## Partial molar volumes of hydroxylated yttrium oxide from density and hydrogen content

Hydroxide retained after the water pulses adds both mass and volume to an yttrium oxide film. The density falls if the added volume outweighs the added mass. The problem below infers the two partial molar volumes that govern this balance, and from them the density deficit at a chosen composition.

### Problem

Five films retain different amounts of hydroxide. For each, the atomic ratio $h=\mathrm{H/Y}$ and the mass density $\rho$ are given. The values are made up for this exercise and rounded as data are.

| Film | $h$ | $\rho$ (g/cm³) |
|---|---|---|
| 1 | 0.10 | 4.84 |
| 2 | 0.25 | 4.68 |
| 3 | 0.45 | 4.57 |
| 4 | 0.70 | 4.36 |
| 5 | 0.95 | 4.24 |

The standard uncertainties are $\sigma_h=$ 0.02 and $\sigma_\rho=$ 0.03 g/cm³ for every film, and all ten errors are independent. The atomic masses are 88.906 amu for Y, 15.999 amu for O and 1.008 amu for H, taken as free of error.

Assume that the films contain Y, O and H alone, have no voids, and hold all their hydrogen as hydroxide in a charge-balanced oxide of Y³⁺, O²⁻ and OH⁻. Assume also that the partial molar volumes are constant from $h=0$ to the largest $h$ in the table. Find

1. the partial molar volumes $V_\text{ox}$ of YO$_{3/2}$ and $V_w$ of the water component, with their uncertainties;
2. the fractional density deficit at $h_*=$ 0.60, relative to the hydroxide-free film of the same model, with its uncertainty.

### Model

Charge balance fixes the formula per yttrium atom:

$$\mathrm{YO}_{(3-h)/2}(\mathrm{OH})_h=\mathrm{YO}_{3/2}+\tfrac{h}{2}\,\mathrm{H_2O}.$$

The water on the right is a component used for counting. It does not imply water molecules in the film. Let $M_\text{ox}$ and $M_w$ be the molar masses of YO$_{3/2}$ and H₂O, and set $m=M_w/2$ and $\beta=V_w/2$. With constant partial molar volumes, one mole of yttrium occupies $V_\text{ox}+\beta h$, so

$$\rho(h)=\frac{M_\text{ox}+mh}{V_\text{ox}+\beta h}.$$

The given masses yield $M_\text{ox}=$ 112.90 g/mol and $M_w=$ 18.02 g/mol.

### Inference of the volumes

Density is not linear in $h$, but the film volume per mole of yttrium is:

$$v_i\equiv\frac{M_\text{ox}+mh_i}{\rho_i}=V_\text{ox}+\beta h_i .$$

Each film thus supplies one point of a straight line. Choose the unweighted least-squares line through the $n=5$ points. With bars for means and $S=\sum_i(h_i-\bar h)^2$, its coefficients are

$$\beta=\frac1S\sum_i(h_i-\bar h)v_i,\qquad V_\text{ox}=\bar v-\beta\bar h,$$

and its residuals are $r_i=v_i-V_\text{ox}-\beta h_i$.

| Film | $v_i$ (cm³/mol) | $r_i$ (cm³/mol) |
|---|---|---|
| 1 | 23.51 | -0.07 |
| 2 | 24.61 | 0.12 |
| 3 | 25.59 | -0.11 |
| 4 | 27.34 | 0.13 |
| 5 | 28.65 | -0.07 |

The fit gives $V_\text{ox}=$ 22.98 cm³/mol and $\beta=$ 6.04 cm³/mol, hence $V_w=2\beta=$ 12.1 cm³/mol.

### How the data errors carry through

An error in $h_i$ acts twice: it shifts the point along the abscissa and it changes the mass from which $v_i$ is computed. To first order,

$$dv_i=\frac{m}{\rho_i}\,dh_i-v_i\,\frac{d\rho_i}{\rho_i}.$$

Differentiating $S\beta=\sum_i(h_i-\bar h)v_i$ gives

$$S\,d\beta=\sum_i\Big[(h_i-\bar h)\,dv_i+\big(v_i-\bar v-2\beta(h_i-\bar h)\big)dh_i\Big].$$

Since $v_i-\bar v=\beta(h_i-\bar h)+r_i$, this becomes

$$d\beta=\frac1S\sum_i\Big[(h_i-\bar h)(dv_i-\beta\,dh_i)+r_i\,dh_i\Big].$$

The intercept follows from $V_\text{ox}=\bar v-\beta\bar h$:

$$dV_\text{ox}=\frac1n\sum_i(dv_i-\beta\,dh_i)-\bar h\,d\beta .$$

Inserting $dv_i$ yields the sensitivities to each datum:

$$\frac{\partial\beta}{\partial h_i}=\frac{(h_i-\bar h)(m/\rho_i-\beta)+r_i}{S},\qquad
\frac{\partial\beta}{\partial\ln\rho_i}=-\frac{(h_i-\bar h)v_i}{S},$$

$$\frac{\partial V_\text{ox}}{\partial h_i}=\frac{m/\rho_i-\beta}{n}-\bar h\frac{\partial\beta}{\partial h_i},\qquad
\frac{\partial V_\text{ox}}{\partial\ln\rho_i}=-\frac{v_i}{n}-\bar h\frac{\partial\beta}{\partial\ln\rho_i}.$$

For independent errors, any quantity $Q$ computed from the data has the first-order variance

$$\sigma_Q^2=\sum_i\left[\left(\frac{\partial Q}{\partial h_i}\right)^2\sigma_h^2+\left(\frac{\partial Q}{\partial\ln\rho_i}\right)^2\frac{\sigma_\rho^2}{\rho_i^2}\right].$$

The results of the first part are therefore

$$V_\text{ox}:\ $$ 22.98 ± 0.15 cm³/mol,

$$V_w:\ $$ 12.1 ± 0.6 cm³/mol.

The density errors supply 83% of the variance of $V_w$, and the errors in $h$ supply the rest. The two inferred volumes have a correlation coefficient of −0.83. Its negative sign means that an error which raises the slope tends to lower the intercept.

The residuals test the straight line. At fixed coefficients, the data errors give $r_i$ the variance $(m/\rho_i-\beta)^2\sigma_h^2+v_i^2\sigma_\rho^2/\rho_i^2$. Each of the five residuals is smaller in magnitude than the corresponding standard deviation.

### Density deficit

Define the deficit relative to $\rho(0)=M_\text{ox}/V_\text{ox}$ as $D=1-\rho(h)/\rho(0)$. With the ratios $q=\beta/V_\text{ox}$ and $\mu=m/M_\text{ox}$,

$$D=1-\frac{1+\mu h}{1+qh}=\frac{h(q-\mu)}{1+qh}.$$

For $h>0$ and positive volumes, the density is reduced if and only if $q>\mu$, which is the condition $M_w/V_w<M_\text{ox}/V_\text{ox}$. Here the water component has the ratio $M_w/V_w=$ 1.49 g/cm³, against $M_\text{ox}/V_\text{ox}=$ 4.91 g/cm³ for the oxide component, so the condition is met.

At $h_*$ the hydroxide adds 4.8% to the mass per yttrium atom and 15.8% to the volume. The deficit depends on the fitted volumes through $q$ alone, and its error follows from

$$dD=\frac{h_*(1+\mu h_*)}{(1+qh_*)^2}\,dq,\qquad dq=\frac{d\beta-q\,dV_\text{ox}}{V_\text{ox}}.$$

Inserting the sensitivities of $\beta$ and $V_\text{ox}$ datum by datum retains their correlation. The result at the specified composition is

$$D(h_*):\ $$ 9.5 ± 0.7%.

The uncertainty is in percentage points and refers to $h_*$ as an exactly specified composition.

The given densities of the five films are compared with the model curve $\rho(h)$, drawn for the fitted $V_\text{ox}=$ 22.98 cm³/mol and $\beta=$ 6.04 cm³/mol. The points scatter closely on both sides of the curve, which falls steadily from the hydroxide-free density $\rho(0)$, marked by the horizontal line. The gap between this line and the curve at $h_*=$ 0.60 is the deficit $D(h_*)$ multiplied by $\rho(0)$.

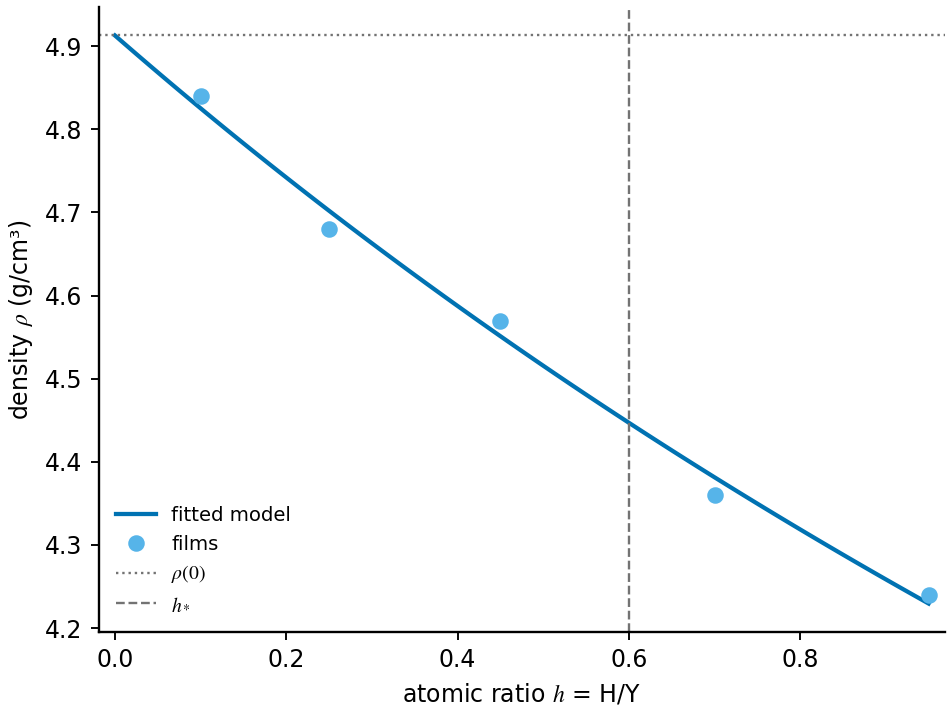

A calibration error shared by all densities acts differently from the independent errors. If every $\rho_i$ is multiplied by $1+\varepsilon$, every $v_i$ is divided by $1+\varepsilon$, and so are $V_\text{ox}$ and $\beta$. Their ratio $q$ is unchanged. Such an error therefore alters both inferred volumes but leaves the fractional deficit intact.